\section*{Adiabatic potential and force constants}

\textbf{Conventions.} Atomic units ($\hbar=m=e=1$, energy unit $E_h$, length unit $a_0$) hold unless SI units are written; $m$ is the electron mass. The crystal is a finite periodic sample of atoms of equal mass $M$. Greek indices are Cartesian, $a,b$ number atoms, and $I=(a,\alpha)$ combines both. We write $\partial_I=\partial/\partial R_I$ and
\begin{equation}
\kappa=(m/M)^{1/4}.
\end{equation}
``Order $\kappa^p$'' refers to the power of $\kappa$ when the electronic Hamiltonian, and hence every coefficient in atomic units, is held fixed.

For clamped nuclei the electronic Hamiltonian is
\begin{equation}
H_{\rm el}(R)=T_e+U_{ee}+\sum_i V(r_i,R)+E_N(R),\qquad V(r,R)=\sum_a v_a(r-R_a),
\end{equation}
with smooth local ionic potentials $v_a$ and ion--ion energy $E_N$. Near the equilibrium $R^0$ its ground state $\phi_0(r;R)$ is nondegenerate, real, normalised and separated from the excited states $\phi_n$ by a gap. Its energy $E(R)$ is the adiabatic potential.

\subsection*{Problem 1. Powers of $\kappa$ in the adiabatic potential}
Nuclei move in $E(R)$, which has a minimum at $R^0$ with positive curvature for every displacement except rigid translations. These translations are held fixed. Find the order of the harmonic energy and of the first anharmonic shift of the ground level.

\textbf{Solution.} The nuclear kinetic energy is $-(\kappa^4/2)\sum_I\partial_I^2$. Put $R_I=R_I^0+\kappa u_I$. Each derivative then gives a factor $1/\kappa$, and the Taylor expansion of $E$ gives
\begin{equation}
H=E(R^0)+\kappa^2H_2+\kappa^3H_3+\kappa^4H_4+\dots,
\end{equation}
\begin{equation}
H_2=-\frac12\sum_I\frac{\partial^2}{\partial u_I^2}+\frac12\sum_{IJ}\Phi_{IJ}u_Iu_J,
\qquad \Phi_{IJ}=\partial_I\partial_JE\big|_{R^0}.
\end{equation}
$H_3$ and $H_4$ are the cubic and quartic Taylor terms. There is no linear term because $R^0$ is a minimum. The choice of length $\kappa a_0$ makes the kinetic and quadratic terms scale alike.

If $\lambda_s>0$ are the eigenvalues of $\Phi$ outside the translations, the harmonic ground energy is
\begin{equation}
E_{\rm harm}=\frac{\kappa^2}{2}\sum_s\sqrt{\lambda_s},\qquad \omega_s=\kappa^2\sqrt{\lambda_s}.
\end{equation}
The harmonic ground state is nondegenerate and even under $u\to-u$, while $H_3$ is odd. Its first-order shift therefore vanishes. In second order the cubic term gives $(\kappa^3)^2/\kappa^2=\kappa^4$. The quartic term gives $\kappa^4$ in first order. Thus the cubic operator has order $\kappa^3$, but the anharmonic energy starts at $\kappa^4$.

\subsection*{Problem 2. The anharmonic coefficient for one coordinate}
For one coordinate $X=\kappa u$ take $E=\frac12kX^2+\lambda X^3+\mu X^4$ with $k,\mu>0$. Find the ground-level shift at order $\kappa^4$.

\textbf{Solution.} Let $w=\sqrt k$. Then
\begin{equation}
H=\kappa^2\left[-\frac12\frac{d^2}{du^2}+\frac12w^2u^2+\kappa\lambda u^3+\kappa^2\mu u^4\right].
\end{equation}
With oscillator states $|v\rangle$, the quartic average is $\langle0|u^4|0\rangle=3/(4w^2)$. The nonzero cubic elements from the ground state are
\begin{equation}
\langle1|u^3|0\rangle=\frac{3}{(2w)^{3/2}},\qquad
\langle3|u^3|0\rangle=\frac{\sqrt6}{(2w)^{3/2}}.
\end{equation}
Their excitation energies in the bracket are $w$ and $3w$. Second-order perturbation theory gives
\begin{equation}
-\frac{\lambda^2}{8w^3}\left(\frac9w+\frac6{3w}\right)=-\frac{\lambda^2}{k^2}\left(\frac{9}{8}+\frac{1}{4}\right).
\end{equation}
Adding the quartic part and restoring the prefactor,
\begin{equation}
\delta E_{\rm anh}=\kappa^4\left[\frac{3\mu}{4k}-\frac{\lambda^2}{k^2}\left(\frac{9}{8}+\frac{1}{4}\right)\right].
\end{equation}
The two anharmonic terms have the same order and, for $\mu>0$, opposite signs.

\subsection*{Problem 3. Nuclear motion acting on the electronic state}
Insert $\Psi=\chi(R)\phi_0(r;R)$ into the full Hamiltonian. Find the diagonal correction to $E(R)$ and the order of the energy due to coupling with excited electronic states.

\textbf{Solution.} Brackets denote integration over electron coordinates. The product rule gives
\begin{equation}
\partial_I^2(\chi\phi_0)=(\partial_I^2\chi)\phi_0+2(\partial_I\chi)(\partial_I\phi_0)+\chi\,\partial_I^2\phi_0.
\end{equation}
Differentiating $\langle\phi_0|\phi_0\rangle=1$ once and twice gives
\begin{equation}
\langle\phi_0|\partial_I\phi_0\rangle=0,\qquad
\langle\phi_0|\partial_I^2\phi_0\rangle=-\langle\partial_I\phi_0|\partial_I\phi_0\rangle.
\end{equation}
Projection on $\phi_0$ therefore adds to $E(R)$ the term
\begin{equation}
D(R)=\frac{\kappa^4}{2}\sum_I\langle\partial_I\phi_0|\partial_I\phi_0\rangle\ge0.
\end{equation}
This is the diagonal nonadiabatic term, of order $\kappa^4$.

Projection on an excited state $\phi_n$ gives
\begin{equation}
-\kappa^4\sum_I\langle\phi_n|\partial_I\phi_0\rangle\,\partial_I\chi
-\frac{\kappa^4}{2}\sum_I\langle\phi_n|\partial_I^2\phi_0\rangle\,\chi .
\end{equation}
Since $\partial_I=\kappa^{-1}\partial/\partial u_I$, the first part has order $\kappa^3$. The electronic denominator has order $\kappa^0$, so the second-order energy starts at $\kappa^6$. Through order $\kappa^4$ the ground-state energy is
\begin{equation}
E_{\rm tot}=E(R^0)+E_{\rm harm}+\delta E_{\rm anh}+D(R^0),
\end{equation}
where $\delta E_{\rm anh}$ now denotes the shift for all coordinates.

\subsection*{Problem 4. Two sheets and the ratio of phonon energy to gap}
A model has one coordinate $X$, two electronic states and
\begin{equation}
H_{\rm el}=\frac12kX^2+\Delta\,|\phi_1\rangle\langle\phi_1|,\quad
\phi_0=\begin{pmatrix}\cos\tau X\\ \sin\tau X\end{pmatrix},\quad
\phi_1=\begin{pmatrix}-\sin\tau X\\ \cos\tau X\end{pmatrix}.
\end{equation}
The sheets are parallel with gap $\Delta$. Find the nonadiabatic shift of the ground level to order $\tau^2$.

\textbf{Solution.} Here $\partial_X\phi_0=\tau\phi_1$, so $D=\kappa^4\tau^2/2$. The coupling to the upper sheet is $-\kappa^4\tau\,\partial_X=-\kappa^3\tau\,\partial_u$. With $w=\sqrt k$ the oscillator ground function obeys
\begin{equation}
\partial_u\chi_0=-\sqrt{w/2}\,\chi_1 .
\end{equation}
The upper-sheet state reached has one vibrational quantum. With phonon energy $\varepsilon=\kappa^2w$, its energy above the ground level is $\Delta+\varepsilon$. Hence
\begin{equation}
\delta E_{\rm na}=\frac{\kappa^4\tau^2}{2}-\frac{\kappa^6\tau^2w/2}{\Delta+\varepsilon}
=\frac{\kappa^4\tau^2}{2}\left(1-\frac{\varepsilon}{\Delta+\varepsilon}\right).
\end{equation}
Relative to the diagonal term, the coupling between sheets is smaller by the factor $\varepsilon/(\Delta+\varepsilon)$. This factor vanishes as the phonon energy becomes small compared with the gap.

\subsection*{Problem 5. Force and Hessian from the density}
Express the first and second derivatives of $E(R)$ through the electron density $n(r;R)$.

\textbf{Solution.} Differentiate $E=\langle\phi_0|H_{\rm el}|\phi_0\rangle$. The terms with $\partial_I\phi_0$ add up to $2E\langle\phi_0|\partial_I\phi_0\rangle=0$. What remains is the Hellmann--Feynman theorem,
\begin{equation}
\partial_IE=\int n\,\partial_IV\,d^3r+\partial_IE_N .
\end{equation}
The force is $-\partial_IE$. A second derivative acts on the density, on the potential and on the ion--ion energy:
\begin{equation}
\partial_I\partial_JE=\int(\partial_In)(\partial_JV)\,d^3r+\int n\,\partial_I\partial_JV\,d^3r+\partial_I\partial_JE_N .
\end{equation}
Since $V$ is a sum of one-ion potentials, its mixed derivative vanishes for different atoms. At $R^0$, with $I=(a,\alpha)$ and $J=(b,\beta)$,
\begin{equation}
\boxed{\Phi_{IJ}=\int\frac{\partial n}{\partial R_I}\frac{\partial V}{\partial R_J}\,d^3r
+\delta_{ab}\int n\,\frac{\partial^2V}{\partial R_{a\alpha}\partial R_{a\beta}}\,d^3r
+\frac{\partial^2E_N}{\partial R_I\partial R_J}}
\end{equation}
The formula contains $n$ and its first derivative, but no second derivative of $n$. The linear density response to ionic displacements therefore suffices.

A common shift of all ions leaves $E$ unchanged. Differentiating the force with respect to this shift gives the sum rule
\begin{equation}
\sum_b\Phi_{a\alpha,b\beta}=0 .
\end{equation}

\subsection*{Problem 6. Check with one electron and two springs}
In a one-dimensional model, one electron feels
\begin{equation}
V=\frac{c_1}{2}(x-R_1)^2+\frac{c_2}{2}(x-R_2)^2,\qquad c_1,c_2>0,
\end{equation}
and $E_N=0$. Compare the response formula with the second derivatives of the energy.

\textbf{Solution.} Let $\Omega^2=c_1+c_2$ and $\bar x=(c_1R_1+c_2R_2)/\Omega^2$. Completing the square gives an oscillator centred at $\bar x$ with
\begin{equation}
E=\frac{\Omega}{2}+\frac{c_1c_2}{2\Omega^2}(R_1-R_2)^2,\qquad
n=\sqrt{\frac{\Omega}{\pi}}\,e^{-\Omega(x-\bar x)^2}.
\end{equation}
The density moves rigidly, with $\partial\bar x/\partial R_1=c_1/\Omega^2$. Since $\partial V/\partial R_J=-c_J(x-R_J)$, the response terms are
\begin{equation}
\int\frac{\partial n}{\partial R_1}\frac{\partial V}{\partial R_2}\,dx=-\frac{c_1c_2}{\Omega^2},\qquad
\int\frac{\partial n}{\partial R_1}\frac{\partial V}{\partial R_1}\,dx=-\frac{c_1^2}{\Omega^2}.
\end{equation}
The diagonal element also contains $\int n\,\partial^2V/\partial R_1^2\,dx=c_1$. Therefore
\begin{equation}
\Phi_{12}=-\frac{c_1c_2}{\Omega^2},\qquad
\Phi_{11}=c_1-\frac{c_1^2}{\Omega^2}=\frac{c_1c_2}{\Omega^2}.
\end{equation}
Both agree with direct differentiation of $E$, and their sum is zero. Dropping the density response would leave $\Phi_{12}=0$ and break the sum rule.

\subsection*{Problem 7. Static response below the gap}
Let the ions follow a prescribed small motion $R_I=R_I^0+s\,e_I\cos\omega t$ with real $e_I$. No electronic excitation energy $\Omega_n$ lies below $E_g$, and $\omega<E_g$. Bound the change of the electronic response term caused by finite $\omega$.

\textbf{Solution.} To first order in $s$ the perturbation is $sW\cos\omega t$ with $W=\sum_i\sum_Ie_I\partial_IV(r_i)$, apart from a term without electron coordinates. Write the state, up to its ground-state phase, as $\phi_0+s\sum_nC_n\phi_n$ and $W_n=\langle\phi_n|W|\phi_0\rangle$. The Schr\"odinger equation gives
\begin{equation}
i\dot C_n=\Omega_nC_n+W_n\cos\omega t .
\end{equation}
For a perturbation switched on slowly, the steady solution is
\begin{equation}
C_n=-W_n\frac{\Omega_n\cos\omega t-i\omega\sin\omega t}{\Omega_n^2-\omega^2}.
\end{equation}
The density response changes $\langle W\rangle$ by $s\sum_nW_n(C_n+C_n^*)=-sP(\omega)\cos\omega t$, where
\begin{equation}
P(\omega)=2\sum_n\frac{\Omega_nW_n^2}{\Omega_n^2-\omega^2}.
\end{equation}
At $\omega=0$ this reproduces the first term of the Hessian:
\begin{equation}
\sum_{IJ}e_Ie_J\int(\partial_In)(\partial_JV)\,d^3r=-P(0)\le0 .
\end{equation}
The static density response thus lowers the curvature or leaves it unchanged.

Each term of $P(\omega)$ is its static value times $1/(1-\omega^2/\Omega_n^2)$. This factor is at least one and decreases with $\Omega_n$. For $P(0)>0$, and with $\hbar$ restored,
\begin{equation}
0\le\frac{P(\omega)}{P(0)}-1\le\frac{(\hbar\omega/E_g)^2}{1-(\hbar\omega/E_g)^2}.
\end{equation}
In the spring model, $W=-Cx$ plus a constant, with $C=c_1e_1+c_2e_2$. The single excitation reached has energy $\Omega$ and $\langle1|x-\bar x|0\rangle=1/\sqrt{2\Omega}$, so $P(\omega)=C^2/(\Omega^2-\omega^2)$. This is the response of a driven oscillator.

\subsection*{Problem 8. Silicon}
Use the atomic mass $M=28.085$ amu, the compiled optical frequency $517$ cm$^{-1}$ (Ioffe Institute) and the compiled fundamental gap $1.12$ eV (Wing 2021), both at $300$ K. Take the frequency as the harmonic zone-centre optical frequency and the gap as the lowest electronic excitation energy. The electrons are in their ground state. Find the expansion parameter, the force constant of the optical mode and the bound on the finite-frequency correction.

\textbf{Solution.} \emph{Orders.} The mass gives $\kappa=0.0665$ and $\kappa^2=0.442$\,\%. The energy units belonging to successive orders are
\begin{equation}
\kappa^2E_h=120\ {\rm meV},\quad
\kappa^4E_h=0.532\ {\rm meV},\quad
\kappa^6E_h=0.00235\ {\rm meV}.
\end{equation}
These multiply the harmonic coefficient, the anharmonic and diagonal nonadiabatic coefficients, and the coefficient of coupling between electronic states.

\emph{Force constant.} The diamond structure has two atoms per primitive cell. Displace one whole sublattice by $s$ along $x$ and hold the other fixed. With $N_c$ cells, the Hessian gives the force constant per cell
\begin{equation}
K=\frac1{N_c}\left[\int\frac{\partial n}{\partial s}\frac{\partial V}{\partial s}\,d^3r+\int n\frac{\partial^2V}{\partial s^2}\,d^3r+\frac{\partial^2E_N}{\partial s^2}\right].
\end{equation}
Tetrahedral site symmetry makes $K$ the same for every direction. By the sum rule, the constant coupling the two sublattices is $-K$. The zone-centre equations of motion are
\begin{equation}
M\omega^2u_1=K(u_1-u_2),\qquad M\omega^2u_2=K(u_2-u_1).
\end{equation}
The optical mode has $u_2=-u_1$. With $\omega=2\pi c\tilde\nu$, where $\tilde\nu$ is the compiled wavenumber, either equation gives
\begin{equation}
K=\frac{M\omega^2}{2}=221\ {\rm N/m}=0.142\ E_h/a_0^2 .
\end{equation}
The frequency thus fixes the sum of the three terms in $K$, not each term separately. In terms of $\kappa$,
\begin{equation}
\hbar\omega=\kappa^2E_h\sqrt{\frac{2Ka_0^2}{E_h}}=64.1\ {\rm meV}.
\end{equation}
An oscillator of mass $M$ and this frequency has the zero-point root-mean-square displacement
\begin{equation}
\sqrt{\frac{\hbar}{2M\omega}}=\frac{\kappa a_0}{\sqrt2}\left(\frac{2Ka_0^2}{E_h}\right)^{-1/4}=0.0644\,a_0 .
\end{equation}

\emph{Phonon energy and gap.} The ratio is $\hbar\omega/E_g=5.72$\,\%, below one tenth. For the optical displacement pattern, Problem 7 gives
\begin{equation}
0\le\frac{P(\omega)}{P(0)}-1\le0.329\,\% .
\end{equation}
This bounds the relative change of the electronic response term, not that of the sum $K$. The linear response entering the Hessian can thus be replaced by its static value within this bound.

Assigning the same phonon energy and gap to the two-sheet model gives $\varepsilon/(\Delta+\varepsilon)=5.41$\,\%. In that model, coupling between the sheets reduces the diagonal nonadiabatic shift by this fraction.

Compared with the two-sheet fraction $\varepsilon/(\Delta+\varepsilon)$, the upper bound on $P(\omega)/P(0)-1$ is smaller throughout the plotted range and falls faster as the phonon energy decreases relative to the gap. Both are plotted against this ratio, with $\varepsilon/\Delta=\hbar\omega/E_g$, and the vertical line marks the silicon value of 5.72\,\%.

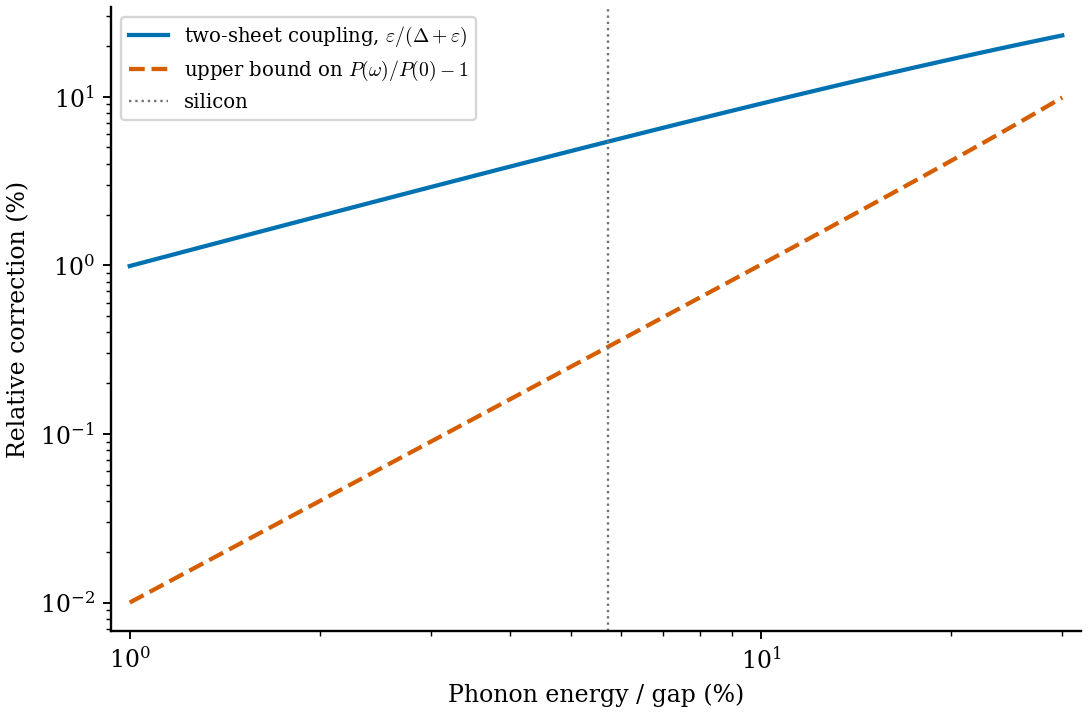

